**Small-Rayleigh scaling of a convective accelerometer**

A heater in a closed gas cavity sets up a temperature field that is symmetric about the heater. Acceleration tilts this field by weak convection, and two symmetric sensors read the difference. To leading order in the Rayleigh number Ra, this difference is C Ra ΔT, where C is a number fixed by geometry. For an ideal gas at fixed mean temperature it is proportional to a p² ΔT² L³.

**1. Premises and conventions**

The housing has constant proper acceleration a along +x. A housing at rest with +x pointing upward has a = g. The following premises hold.

- The cavity is bounded, has smooth walls and is mirror-symmetric under x → −x. The gas sticks to all walls.
- The heater surface is at temperature T_w + ΔT and the cavity wall is at T_w. The sensors are points at mirror-image positions r₊ and r₋, with r₊ on the +x side, and do not disturb the gas.
- The flow is steady and obeys the Boussinesq equations. Density ρ, viscosity μ, thermal conductivity k, specific heat c_p and expansion coefficient β are evaluated at the mean temperature T₀ = T_w + ΔT/2. Density varies in the body force alone, and viscous heating and pressure work are omitted.

L is a chosen length of the cavity. Further, ν = μ/ρ, α = k/(ρc_p), Pr = ν/α and

Ra = β a ΔT L³/(να).  (1)

**2. Scaled equations**

In the frame of the housing the body force per volume is −ρ_local a x̂, with ρ_local = ρ[1 − β(T − T₀)]. Its uniform part is a gradient and is absorbed in the pressure. The same holds for the constant that appears when T₀ is replaced by T_w. What remains is the buoyancy +ρβ(T − T_w)a x̂, so warm gas is driven along +x.

Measure position in units of L and write T = T_w + ΔT θ and u = (α/L) Ra v. The viscous and buoyancy terms then share the factor να Ra/L³. Dividing the momentum equation by it, and the heat equation by αΔT/L², gives

(Ra/Pr)(v·∇)v = −∇π + ∇²v + θ x̂, ∇·v = 0,  (2)

Ra v·∇θ = ∇²θ,  (3)

with v = 0 on all walls, θ = 1 on the heater and θ = 0 on the cavity wall.

**3. Leading signal**

At Ra = 0, equation (3) is Laplace's equation with prescribed boundary values, and (2) is a Stokes problem driven by its solution. Each has a unique solution (the pressure up to a constant), so the linearised system is invertible. The nonlinear terms are quadratic. By the analytic implicit function theorem, a branch of solutions analytic in Ra passes through the conduction state at fixed Pr:

θ = θ₀ + Ra θ₁ + O(Ra²), v = v₀ + O(Ra).

Collecting powers of Ra gives three linear problems in sequence:

∇²θ₀ = 0,  (4)

∇²v₀ − ∇π₀ + θ₀ x̂ = 0, ∇·v₀ = 0,  (5)

∇²θ₁ = v₀·∇θ₀, with θ₁ = 0 on all walls.  (6)

Neither Pr nor any gas property occurs in (4)–(6). Hence θ₁ depends on the shape of the cavity and heater alone.

Now let M be the mirror map x → −x. If v(r), θ(r) solve (2) and (3) at Ra, then −M v(Mr), θ(Mr) solve them at −Ra: the mirror reverses the buoyancy direction, and the extra minus sign of the velocity restores it while reversing the two quadratic terms. On the analytic branch, therefore, θ(r; −Ra) = θ(Mr; Ra). The sensor difference is odd in Ra, and its quadratic term vanishes:

δT ≡ T(r₊) − T(r₋) = C Ra ΔT + O(Ra³)ΔT, C = θ₁(r₊) − θ₁(r₋).  (7)

**4. Ideal gas**

For molecules of mass m, ρ = pm/(k_B T₀), where p is the operating pressure. At constant pressure ρ ∝ 1/T, so β = 1/T₀. Equation (1) becomes

Ra = a ΔT L³ ρ²c_p/(μkT₀).  (8)

Take μ, k and c_p to depend on temperature but not on pressure. At fixed T₀ the remaining pressure dependence is ρ² ∝ p². Inserting (8) in (7) gives

δT ∝ a p² ΔT² L³.  (9)

One factor ΔT drives the flow, and the other is the temperature contrast that the flow carries. The factor L³ refers to uniform enlargement, with the heater and sensor positions scaled along with the cavity. Fixed T₀ means that T_w is lowered by half of any increase in ΔT. If T_w is held instead, T₀ changes with ΔT and so does the prefactor in (8).

**5. The constant C for a cylindrical cavity**

Consider a long cylindrical cavity with a coaxial heater wire and acceleration perpendicular to the axis. The flow is taken as two-dimensional. Let L be the cavity radius, so the gas fills κ < r < 1 in scaled units, and let φ be the angle from +x. With Λ = ln(1/κ), equation (4) gives

θ₀ = −(ln r)/Λ.

Write v_r = (1/r)∂ψ/∂φ and v_φ = −∂ψ/∂r. The curl of (5) is ∇⁴ψ = −∂θ₀/∂y = sin φ/(Λr). Set ψ = F(r) sin φ/(16Λ) and define the radial operator D = d²/dr² + (1/r)d/dr − 1/r². Then

(1/8)D²F = 2/r.

A particular solution is r³ ln r, and the homogeneous solutions are r³, r ln r, r and 1/r. The conditions F(1) = F′(1) = 0 leave two constants:

F = P + A Q + B S,  (10)

P = (r³ − r) ln r, Q = r³ − r − 2r ln r, S = 1/r − r + 2r ln r.

The conditions F(κ) = F′(κ) = 0 are two linear equations, with solution

A = (S P′ − P S′)/(Q S′ − Q′S), B = (P Q′ − Q P′)/(Q S′ − Q′S), all taken at r = κ.

For the temperature, set θ₁ = G(r) cos φ/(16Λ²). Since v₀·∇θ₀ = −F cos φ/(16Λ²r²), equation (6) requires

DG = −F/r², G(κ) = G(1) = 0.  (11)

Term-by-term integration uses

- D(r³) = 8r and D(r³ ln r) = 8r ln r + 6r,
- D(r ln r) = 2/r and D(r ln² r) = (4 ln r + 2)/r,
- D((ln r)/r) = −2/r³.

A function with DH = F/r² is therefore

H = (r³ ln r)/8 + (A − 3/4)r³/8 + ((B − A)/2 − 1/4) r ln² r + (1/4 − B) r ln r − (B/2)(ln r)/r.

Adding the homogeneous solutions r and 1/r and imposing the two boundary values gives

G = −H + E r + J/r, E = [H(1) − κH(κ)]/(1 − κ²), J = H(1) − E.  (12)

For sensors at r = s, φ = 0 and φ = π, the two values of θ₁ are opposite, so

C = G(s)/(8Λ²).  (13)

The plot below shows C from (13) against the radius ratio κ, with the scaled sensor position s held fixed along each curve. Each curve has a maximum at an intermediate κ, so both a very thin wire and a heater that fills much of the cavity give a smaller C.

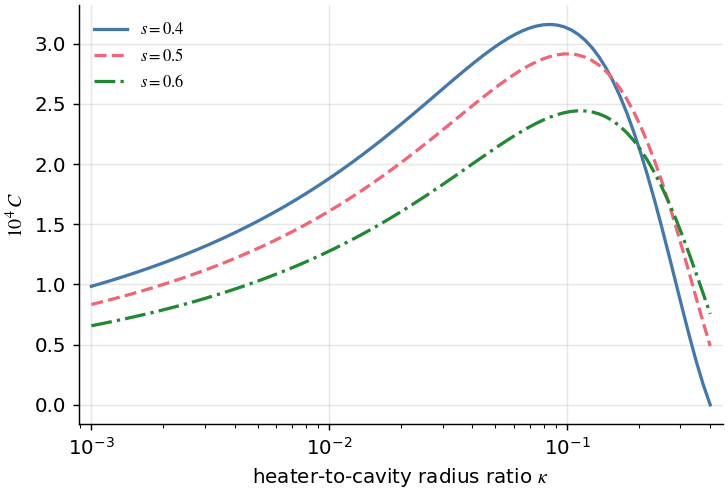

**6. Numerical illustration**

A cylindrical cavity in silicon is 1 mm wide, so L = 0.5 mm. The heater excess is ΔT = 100 K, the mean temperature is T₀ = 350 K and the pressure is p = 100 kPa. The chip rests with +x upward, so a = 9.81 m/s². The assumed heater-to-cavity radius ratio is κ = 0.1, and the assumed sensor position is s = 0.5.

Air is represented by a model gas of molecular mass 29 amu with c_p = (7/2)k_B/m, the value for rigid diatomic molecules. Its assumed viscosity is μ = 2 × 10⁻⁵ Pa s and its assumed conductivity is k = 0.03 W/(m K). Equation (8) then reads

Ra = (7/2) p² m a ΔT L³/(μk k_B T₀³).

The steps give:

| Quantity | Value |
|---|---|
| ν | 2.01 × 10⁻⁵ m²/s |
| α | 3.00 × 10⁻⁵ m²/s |
| Ra | 0.582 |
| A | −0.668 |
| B | 0.00145 |
| G(s) | 0.0124 |
| C | 2.92 × 10⁻⁴ |
| δT = C Ra ΔT | 0.0170 K |

The sensor on the upper side is the warmer one. At the sensors the leading-order gas speed, in units of α/L, is Ra F(s)/(16Λs) = 0.00153.

The wall premise can be examined in the conduction state. Let the silicon be a ring of outer radius ηL with assumed η = 2, let its outer face be held at fixed temperature, and let ΔT be the heater excess over that face. With the compiled conductivity k_Si = 130 W/(m K) (Ioffe Institute), series conduction raises the cavity wall by

ΔT k ln η/(k_Si Λ + k ln η) = 0.00695 K.

This rise is equal at all φ and contributes nothing to the sensor difference in that state.

The Boussinesq parameter is βΔT = ΔT/T₀ = 0.286. The value δT = 0.0170 K is thus the leading-order result of the constant-property model with the assumed gas and geometry.